\section*{Crystal-field splitting of the $1S_{3/2}$ hole level in a spherical wurtzite nanocrystal}

\subsection*{Statement}

Let $\Delta_{\rm cr}>0$ be the splitting of the fourfold valence-band edge by the hexagonal crystal field in the bulk, and let $\beta=m_{\rm lh}/m_{\rm hh}$ be the ratio of light-hole to heavy-hole mass. In a sphere of radius $a$ the fourfold $1S_{3/2}$ hole level splits, to first order in $\Delta_{\rm cr}$, into a pair with $|M|=3/2$ and a pair with $|M|=1/2$. Their separation is
\begin{equation}
\Delta_{\rm int}=E_{1/2}-E_{3/2}=\Delta_{\rm cr}\,v(\beta),\qquad
v(\beta)=\int_0^a r^2\left[R_0^2(r)-\tfrac35R_2^2(r)\right]dr .
\label{main}
\end{equation}
Here $R_0$ and $R_2$ are the radial functions of the parts with orbital angular momentum $l=0$ and $l=2$, normalised by
\begin{equation}
\int_0^a r^2\left[R_0^2(r)+R_2^2(r)\right]dr=1 .
\label{norm}
\end{equation}
The factor $v$ does not depend on $a$. It equals 1 at $\beta=1$, is smaller than 1 for $0<\beta<1$, and tends to $1/5$ as $\beta\to0$.

\subsection*{Premises and conventions}

Energies are hole energies, counted positive from the valence-band edge into the band. The premises are as follows.

\begin{enumerate}
\item The hole belongs to the fourfold band edge with Bloch angular momentum $J=3/2$; the split-off band is left out. The matrices $J_x,J_y,J_z$ are dimensionless, and $\chi_\mu$ denotes the eigenvector of $J_z$ with eigenvalue $\mu$.
\item Without the crystal field the hole obeys the Luttinger Hamiltonian in the spherical approximation,
\begin{equation}
H_0=\frac{\hbar^2}{2m_0}\left[\left(\gamma_1+\tfrac52\gamma\right)k^2-2\gamma(\mathbf k\cdot\mathbf J)^2\right],
\qquad \mathbf k=-i\nabla ,
\label{lutt}
\end{equation}
where $m_0$ is the free-electron mass, $\gamma\ge0$ and $\gamma_1>2\gamma$.
\item The envelope function vanishes at $r=a$.
\item The crystal field acts on the Bloch index and is uniform in the sphere, with the hexagonal axis along $z$:
\begin{equation}
H_{\rm cr}=-\frac{\Delta_{\rm cr}}2D,\qquad D=J_z^2-\tfrac54 .
\label{hcr}
\end{equation}
\item $H_{\rm cr}$ is kept to first order, with $\Delta_{\rm cr}$ small against the distance from the $1S_{3/2}$ level to the other levels that $H_{\rm cr}$ couples to it.
\end{enumerate}

The operator $D$ has the value $+1$ for $\mu=\pm3/2$ and $-1$ for $\mu=\pm1/2$. At $\mathbf k=0$ in the bulk, $H_{\rm cr}$ therefore places the $\pm3/2$ states below the $\pm1/2$ states by $\Delta_{\rm cr}$, as the definition of $\Delta_{\rm cr}$ requires.

The total angular momentum is $\mathbf F=\mathbf L+\mathbf J$, with $\mathbf L$ acting on the envelope, and $M$ is the eigenvalue of $F_z$. The name $1S_{3/2}$ denotes the lowest level with $F=3/2$ and an even envelope.

\subsection*{Proof}

\paragraph{Step 1: the angular operator.}
For a unit vector $\mathbf n$ define
\begin{equation}
q(\mathbf n)=(\mathbf n\cdot\mathbf J)^2-\tfrac54
=\sum_{ij}\left(n_in_j-\tfrac13\delta_{ij}\right)J_iJ_j .
\label{q}
\end{equation}
The second form follows from $\mathbf J^2=15/4$. It contains traceless quadratic forms in $\mathbf n$, so the entries of $q$ are spherical harmonics with $l=2$, and the average of $q$ over all directions is zero. The eigenvalues of $\mathbf n\cdot\mathbf J$ are $\pm3/2$ and $\pm1/2$. Hence $q$ has eigenvalues $+1$ and $-1$, and
\begin{equation}
q(\mathbf n)^2=1 .
\label{qsq}
\end{equation}
With $\hat{\mathbf k}=\mathbf k/k$, equation \eqref{lutt} becomes
\begin{equation}
H_0=\frac{\hbar^2k^2}{2m_0}\left[\gamma_1-2\gamma\,q(\hat{\mathbf k})\right].
\end{equation}
The value $q=+1$ gives the heavy hole, with $m_0/m_{\rm hh}=\gamma_1-2\gamma$. The value $q=-1$ gives the light hole, with $m_0/m_{\rm lh}=\gamma_1+2\gamma$. Therefore $\beta=(\gamma_1-2\gamma)/(\gamma_1+2\gamma)$ and $0<\beta\le1$.

\paragraph{Step 2: the form of the envelope.}
For $J=3/2$ and $F=3/2$ the values $l=0,1,2,3$ each occur once. An even envelope contains $l=0$ and $l=2$. The $l=0$ part is proportional to $\chi_M$. Since $q(\hat{\mathbf r})$ is unchanged by a common rotation of $\hat{\mathbf r}$ and $\mathbf J$, the spinor $q(\hat{\mathbf r})\chi_M$ has the same $F$ and $M$, and it has $l=2$. The general form is thus
\begin{equation}
\psi_M(\mathbf r)=\frac1{\sqrt{4\pi}}\left[R_0(r)-R_2(r)\,q(\hat{\mathbf r})\right]\chi_M .
\label{form}
\end{equation}
Because $q$ averages to zero and $q^2=1$, the norm of $\psi_M$ is the left side of \eqref{norm}.

\paragraph{Step 3: solutions at a given energy.}
By \eqref{qsq}, $q(1\pm q)=\pm(1\pm q)$. The spinor $[1\pm q(\hat{\mathbf k})]\chi_M$ is therefore a heavy-hole (upper sign) or light-hole (lower sign) eigenvector for wave vector $\mathbf k$. Superpose such plane waves over all directions of $\mathbf k$ at fixed $k$, with the identity
\begin{equation}
\int\frac{d\Omega_k}{4\pi}\,e^{i\mathbf k\cdot\mathbf r}\,Y_{lm}(\hat{\mathbf k})=i^l j_l(kr)\,Y_{lm}(\hat{\mathbf r}),
\end{equation}
where $j_l$ is the spherical Bessel function. As $i^2=-1$, the result is
\begin{equation}
\int\frac{d\Omega_k}{4\pi}\,e^{i\mathbf k\cdot\mathbf r}\left[1\pm q(\hat{\mathbf k})\right]\chi_M
=\left[j_0(kr)\mp j_2(kr)\,q(\hat{\mathbf r})\right]\chi_M .
\end{equation}
Comparison with \eqref{form} gives $(R_0,R_2)=(j_0,j_2)$ for the heavy hole and $(j_0,-j_2)$ for the light hole. At a common energy $E=\hbar^2k_h^2/2m_{\rm hh}=\hbar^2k_l^2/2m_{\rm lh}$ the wave numbers obey $k_l=\sqrt\beta\,k_h$.

These two solutions span all those that are finite at the origin. The two coupled second-order radial equations have four independent solutions. The other two follow on replacing $j_l$ by the spherical Bessel function of the second kind $y_l$, which obeys the same recurrence relations. Let these enter with amplitudes $A_h$ and $A_l$. Cancelling the $r^{-1}$ term of $R_0$ requires $A_h/k_h+A_l/k_l=0$, and cancelling the $r^{-3}$ term of $R_2$ requires $A_h/k_h^3-A_l/k_l^3=0$. Together these give $A_h=A_l=0$.

\paragraph{Step 4: the boundary condition.}
Let $x=r/a$, $\varphi=k_ha$ and $0<\beta<1$. Up to a common normalisation constant,
\begin{equation}
\begin{aligned}
u_0(x)&=j_0(\varphi x)-c\,j_0(\sqrt\beta\,\varphi x),\\
u_2(x)&=j_2(\varphi x)+c\,j_2(\sqrt\beta\,\varphi x),
\end{aligned}
\label{u}
\end{equation}
and $R_l(r)$ is proportional to $u_l(r/a)$. The conditions $u_0(1)=u_2(1)=0$ have a nontrivial solution when the determinant of the two amplitudes vanishes:
\begin{equation}
G(\varphi)\equiv j_0(\varphi)j_2(\sqrt\beta\,\varphi)+j_2(\varphi)j_0(\sqrt\beta\,\varphi)=0 .
\label{root}
\end{equation}
The level $1S_{3/2}$ belongs to the smallest positive root. To locate it, let $\varphi_0=$ 5.763 be the first positive zero of $j_2$, which lies between $\pi$ and $2\pi$. For $0<\varphi\le\pi$ the first term of $G$ is non-negative and the second is positive, so $G>0$. At $\varphi_0$ the second term vanishes and $j_0(\varphi_0)<0$, so $G<0$. The smallest root therefore satisfies $\pi<\varphi<\varphi_0$. It follows that $j_2(\sqrt\beta\,\varphi)>0$, and $u_2(1)=0$ fixes
\begin{equation}
c=-\frac{j_2(\varphi)}{j_2(\sqrt\beta\,\varphi)} .
\label{c}
\end{equation}
The root $\varphi$ and the coefficient $c$ depend on $\beta$ alone.

\paragraph{Step 5: the angular average of the crystal field.}
In first order the matrix of $D$ within the four states $\psi_M$ is needed. $D$ commutes with $F_z$, so elements between different $M$ vanish. Insertion of \eqref{form} gives
\begin{equation}
\langle D\rangle_M=D_{MM}\int_0^a r^2R_0^2\,dr+\overline{(qDq)}_{MM}\int_0^a r^2R_2^2\,dr ,
\label{dm}
\end{equation}
where the bar is the average over directions. The terms with $R_0R_2$ are absent because $q$ averages to zero.

For $M=3/2$ write $\mathbf n$ in polar angles $\theta,\phi$. Multiplying out $(\mathbf n\cdot\mathbf J)^2$ yields
\begin{equation}
q\chi_{3/2}=\frac{3\cos^2\theta-1}2\chi_{3/2}
+\sqrt3\sin\theta\cos\theta\,e^{i\phi}\chi_{1/2}
+\frac{\sqrt3}2\sin^2\theta\,e^{2i\phi}\chi_{-1/2}.
\label{comp}
\end{equation}
The direction averages of the squared moduli follow from $\overline{\cos^2\theta}=1/3$ and $\overline{\cos^4\theta}=1/5$. They are $1/5$, $2/5$ and $2/5$. With $D=+1,-1,-1$ for the three components,
\begin{equation}
\overline{(qDq)}_{3/2,3/2}=\tfrac15-\tfrac25-\tfrac25=-\tfrac35 .
\end{equation}
A rotation by $\pi$ about $x$ exchanges $M$ and $-M$ and leaves $D$ unchanged, so $M=-3/2$ gives the same value and the entries for $M=\pm1/2$ are equal to each other. The trace of $\overline{qDq}$ equals the trace of $Dq^2=D$, which is zero. Hence the entries for $M=\pm1/2$ are $+3/5$. For all four states
\begin{equation}
\overline{(qDq)}_{MM}=-\tfrac35D_{MM}.
\label{minus}
\end{equation}

\paragraph{Step 6: the splitting.}
Equations \eqref{dm} and \eqref{minus} give $\langle D\rangle_M=v\,D_{MM}$, with $v$ the integral in \eqref{main}. From \eqref{hcr} the energy shifts are
\begin{equation}
\delta E_{3/2}=-\tfrac12\Delta_{\rm cr}v,\qquad
\delta E_{1/2}=+\tfrac12\Delta_{\rm cr}v ,
\end{equation}
and their difference is \eqref{main}. In terms of the functions \eqref{u},
\begin{equation}
v=\frac{N_0-\frac35N_2}{N_0+N_2}=1-\frac85P_2,\qquad
N_l=\int_0^1x^2u_l^2\,dx,\qquad P_2=\frac{N_2}{N_0+N_2}.
\label{v}
\end{equation}
The radius has dropped out, because $u_0$ and $u_2$ depend on $x$ and $\beta$. For $0<\beta<1$ the two Bessel functions in $u_2$ have different wave numbers and are linearly independent, so $P_2>0$ and $v<1$. The reduction thus measures the weight $P_2$ of the $l=2$ part, in which the crystal-field splitting is reversed.

\paragraph{Step 7: the end points.}
At $\beta=1$ one has $\gamma=0$, and $H_0$ does not couple $l=0$ to $l=2$. The lowest state has $R_0\propto j_0(\pi r/a)$ and $R_2=0$, which gives $v(1)=1$.

As $\beta\to0$, $G(\varphi)$ tends uniformly to $j_2(\varphi)$ on $\pi\le\varphi\le\varphi_0$. This limit is positive below $\varphi_0$, so the root tends to $\varphi_0$. The condition $u_0(1)=0$ gives $c=j_0(\varphi)/j_0(\sqrt\beta\,\varphi)\to j_0(\varphi_0)$, and
\begin{equation}
u_0\to j_0(\varphi_0x)-j_0(\varphi_0),\qquad u_2\to j_2(\varphi_0x).
\end{equation}
Write $b_0=j_0(\varphi_0)$ and $b_1=j_1(\varphi_0)$. The recurrence $j_0+j_2=3j_1/\varphi$ gives $b_1/\varphi_0=b_0/3$. The standard integral
\begin{equation}
\int_0^1x^2j_l^2(\varphi x)\,dx=\tfrac12\left[j_l^2(\varphi)-j_{l-1}(\varphi)j_{l+1}(\varphi)\right],
\end{equation}
with $j_{-1}(\varphi)=\cos\varphi/\varphi=j_0(\varphi)/\varphi-j_1(\varphi)$ and $j_3(\varphi_0)=-b_1$, leads to
\begin{equation}
\int_0^1x^2j_0^2(\varphi_0x)\,dx=\tfrac12b_1^2+\tfrac13b_0^2,\qquad
N_2\to\tfrac12b_1^2 .
\end{equation}
Since $\int_0^1x^2j_0(\varphi_0x)\,dx=b_1/\varphi_0=b_0/3$,
\begin{equation}
N_0\to\tfrac12b_1^2+\tfrac13b_0^2-\tfrac23b_0^2+\tfrac13b_0^2=\tfrac12b_1^2 .
\end{equation}
The two parts have equal weight, $P_2\to1/2$, and \eqref{v} gives $v\to1/5$. This completes the proof.

How does the splitting factor pass from one end point to the other? The plot shows $v$ as a function of $\beta$, for any radius $a$, together with the limit $1/5$. Most of the reduction takes place at small $\beta$, while $v$ stays close to 1 over the upper part of the range.

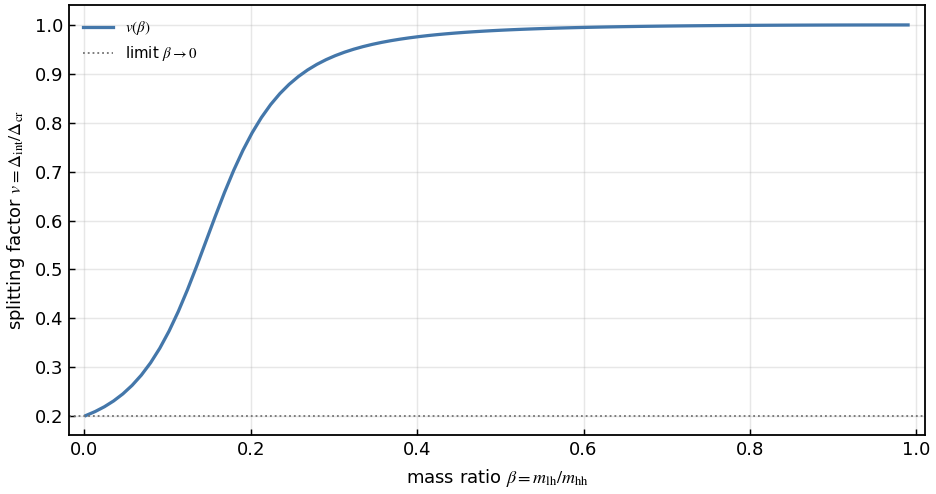

\subsection*{Numerical illustration}

Take a spherical nanocrystal of wurtzite CdSe with the given value $\Delta_{\rm cr}=$ 25 meV. The mass ratio is an assumed model parameter, $\beta=$ 0.3. The steps are:

\begin{enumerate}
\item The smallest root of \eqref{root} is $\varphi=$ 4.493, and \eqref{c} gives $c=$ −0.849.
\item Integration of the squares of \eqref{u} gives the weight $P_2=$ 0.0400 of the $l=2$ part.
\item Equation \eqref{v} then gives $v=$ 0.936.
\item The splitting is $\Delta_{\rm int}=\Delta_{\rm cr}v=$ 23.4 meV. The $|M|=3/2$ pair lies 11.7 meV below the unsplit level in hole energy, and the $|M|=1/2$ pair lies the same amount above it.
\end{enumerate}

Within the premises this model result holds for any radius. With the same $\Delta_{\rm cr}$, the limit $\beta\to0$ would give a splitting of 5.00 meV.